# Equal flips in both directions: what the flip-back correction assumes

A model SRAM is written with all zeros and left under a Gd-148 source without rewriting. The source delivers an assumed constant flux of particles. Let $\Phi$ be the fluence, the number of incident particles per unit area, and $p$ the expected fraction of wrong bits. Flips are independent, and all cells are alike. A stored 0 flips with cross-section $\sigma_{01}$, a stored 1 with $\sigma_{10}$, both constant.

## Where the assumption enters

Correct bits become wrong, and wrong bits flip back:

$$\frac{dp}{d\Phi}=\sigma_{01}(1-p)-\sigma_{10}\,p .$$

Setting $\sigma_{01}=\sigma_{10}=\sigma$ turns the right side into $\sigma(1-2p)$. With $p(0)=0$ this gives

$$p=\tfrac12\left(1-e^{-2\sigma\Phi}\right),\qquad \sigma=-\frac{\ln(1-2p)}{2\Phi}.$$

**Predict:** if zeros flip more easily than ones, does $p$ still saturate at one half?

## Dropping it

Let $\sigma$ now be the mean of the two cross-sections, and let $\delta$ measure their asymmetry:

$$\sigma_{01}=\sigma(1+\delta),\qquad \sigma_{10}=\sigma(1-\delta),\qquad |\delta|<1 .$$

The rate equation becomes $dp/d\Phi=\sigma(1+\delta)-2\sigma p$, with the solution

$$p_0=\frac{1+\delta}{2}\left(1-e^{-2\sigma\Phi}\right).$$

The index marks the all-zeros pattern. Saturation moves to $(1+\delta)/2$, above one half for $\delta>0$.

**Predict:** you insert $p_0$ into the symmetric formula. Is the relative error in $\sigma$ simply $\delta$?

Call the inferred value $\hat\sigma$. Since

$$1-2p_0=e^{-2\sigma\Phi}\left[1-\delta\left(e^{2\sigma\Phi}-1\right)\right],$$

the symmetric formula returns

$$\hat\sigma=\sigma-\frac{\ln\left[1-\delta\left(e^{2\sigma\Phi}-1\right)\right]}{2\Phi},$$

provided the bracket is positive. For $|\delta|(e^{2\sigma\Phi}-1)\ll1$, expanding the logarithm to first order in $\delta$ gives

$$\boxed{\frac{\hat\sigma-\sigma}{\sigma}\approx\delta\,\frac{e^{2\sigma\Phi}-1}{2\sigma\Phi}}$$

As $\Phi\to0$ the factor beside $\delta$ tends to 1, so $\hat\sigma\to\sigma_{01}$: the first flips all start from 0. At larger fluence the factor exceeds 1, because the formula assigns the wrong rate to the return flips.

## Size under the source

Take these assumed model values:

- flux: 10⁶ cm$^{-2}$ s$^{-1}$
- exposure time: 1500 s
- mean cross-section $\sigma$: 2 × 10⁻¹⁰ cm$^2$ per bit
- asymmetry $\delta$: 0.05

The fluence is 1.50 × 10⁹ cm$^{-2}$, so $\sigma\Phi$ = 0.300. The wrong-bit fraction is 0.2369; equal cross-sections would give 0.2256.

The first-order correction to the inferred cross-section is +6.85%. The full logarithm gives +7.00%. Both exceed the asymmetry itself, which is 5.0%. These sizes belong to the model SRAM with the assumed values.

The first-order correction stays close to the full logarithm at small $\sigma\Phi$ but falls increasingly below it as the fluence grows. Both are plotted against $\sigma\Phi$ for the all-zeros pattern, with $\delta$ fixed at 0.05. They start near $\delta$ and rise above it, and at the model exposure they are still almost together.

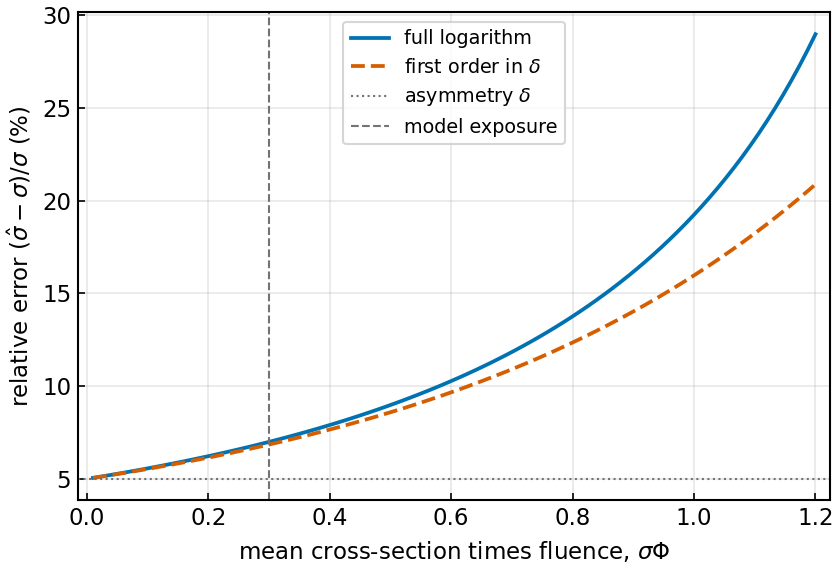

**Predict:** what remains of the error if half the cells start as 0 and half as 1?

For cells written as 1, the two cross-sections trade places, so $\delta$ changes sign:

$$p_1=\frac{1-\delta}{2}\left(1-e^{-2\sigma\Phi}\right).$$

The wrong-bit fraction of the whole array is then

$$\frac{p_0+p_1}{2}=\frac12\left(1-e^{-2\sigma\Phi}\right).$$

The asymmetry cancels to all orders in $\delta$. With this balanced pattern, the symmetric formula returns the mean cross-section $\sigma$.